# Point-source error of first-order fast marching

**Model.** A point defect in the mask lies on a grid node at the origin. Below the mask, a model Al film is wet-etched sideways at a constant, isotropic rate $F$, assumed to be 5 nm/s. In plan view the exact arrival time is $u=r/F$.

The square grid has spacing $h=$ 10 nm. Nodes with $r\le r_0=$ 140 nm receive exact times. At every other node, $T$ solves

$$\max(T-a,0)^2+\max(T-b,0)^2=h^2/F^2,$$

where $a$ and $b$ are the smaller horizontal and vertical neighbour times. The error is $E=T-u$, so $E>0$ means late arrival. We want $E$ at $x=y=$ 7000 nm.

## Wrong attempt

> **This attempt is wrong.**
>
> 1. On the positive $x$ axis the vertical term drops out, so $T_i=T_{i-1}+h/F$.
> 2. The starting times are exact, so $E=0$ along the axis.
> 3. The exact solution depends on $r$ alone, so the axis represents every direction.
> 4. Hence $E=0$ at the diagonal target.

## Symptom

Take the node $(10h,10h)$, just outside the starting disc. Its two inward neighbours lie at distance $\sqrt{9^2+10^2}\,h<r_0$ and hold exact times. With $a=b$, the update gives

$$T=a+\frac{h}{\sqrt2\,F}.$$

This is 28.321 s, against an exact 28.284 s. The node is late by 0.0372 s, which contradicts $E=0$.

## Faulty line

Line 3 is wrong: $u$ is rotationally symmetric, but the difference scheme is not.

Lines 1 and 2 hold. Since $u$ is convex, its backward differences do not exceed its derivatives, so an update fed with exact times cannot be early. The update is also nondecreasing in $a$ and $b$, so $T\ge u$ at every node. On the axis, the one-neighbour bound $T_i\le T_{i-1}+h/F$ then forces $T=u$.

## Mended derivation

Let $\theta$ be the polar angle, with $0<\theta<\pi/2$, and let $h\ll r_0$. Both backward differences are active. Insert $T=u+he$ and

$$\frac{T(x,y)-T(x-h,y)}{h}=u_x+h\left(e_x-\tfrac12u_{xx}\right)+O(h^2),$$

with the same form in $y$. The terms of order $h$ give

$$\nabla u\cdot\nabla e=\tfrac12\left(u_xu_{xx}+u_yu_{yy}\right).$$

For $u=r/F$,

$$u_x=\frac{\cos\theta}{F},\quad u_{xx}=\frac{\sin^2\theta}{Fr},\quad u_y=\frac{\sin\theta}{F},\quad u_{yy}=\frac{\cos^2\theta}{Fr}.$$

The left side is $e_r/F$, so

$$e_r=\frac{\sin\theta\cos\theta(\sin\theta+\cos\theta)}{2Fr}.$$

Integrating from $e(r_0)=0$ gives the leading error

$$\boxed{E=\frac{h}{2F}\sin\theta\cos\theta(\sin\theta+\cos\theta)\ln\frac{r}{r_0}}$$

It vanishes towards both axes and is largest at $\theta=\pi/4$.

Two distances from the defect are compared in the plot, the target's $r=$ 9899 nm and one tenth of it, with the leading error $E$ drawn against $\theta$ for $h=$ 10 nm, $r_0=$ 140 nm and $F=$ 5 nm/s. Both curves rise from zero at the axes to a single maximum on the diagonal. Between the axes, the tenfold larger distance raises the error only by a factor of 2.18, the same at every angle.

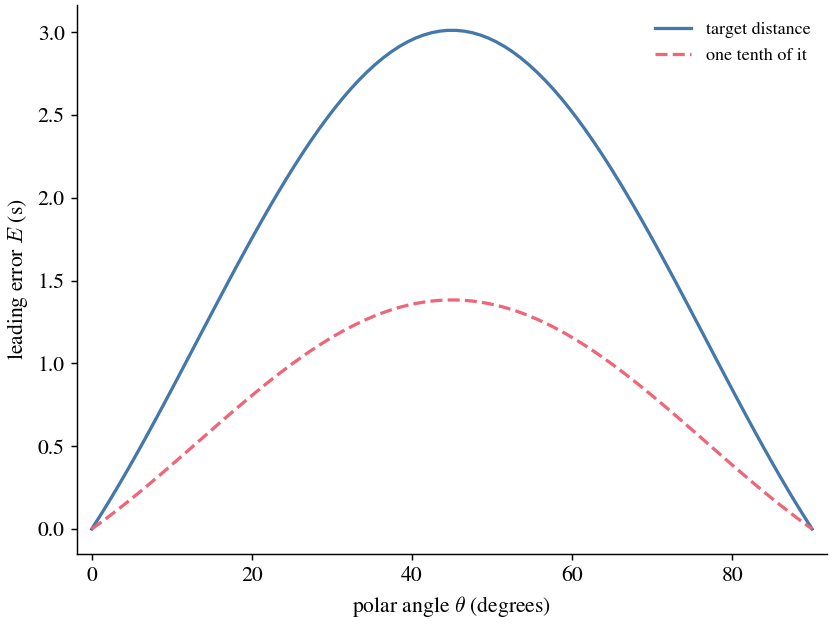

**Starting radius tied to the grid.** Set $r_0=mh$ with $m$ fixed and large. The logarithm becomes $\ln(r/h)-\ln m$, so at fixed $r$ and $\theta$ the leading error scales as $h\ln(1/h)$. With $r_0$ fixed instead, it scales as $h$.

## Size of the error

At the target, $\theta=\pi/4$ and $r=$ 9899 nm, so

$$E=\frac{h}{2\sqrt2\,F}\ln\frac{r}{r_0}.$$

To leading order, the model front arrives 3.01 s late, where the wrong attempt gave zero. The exact arrival time is 1980 s. The delay corresponds to a front lag $FE$ of 15.1 nm, more than one grid cell.

Since $T=u$ on the axes, a test of this solver on the axes alone would miss this error.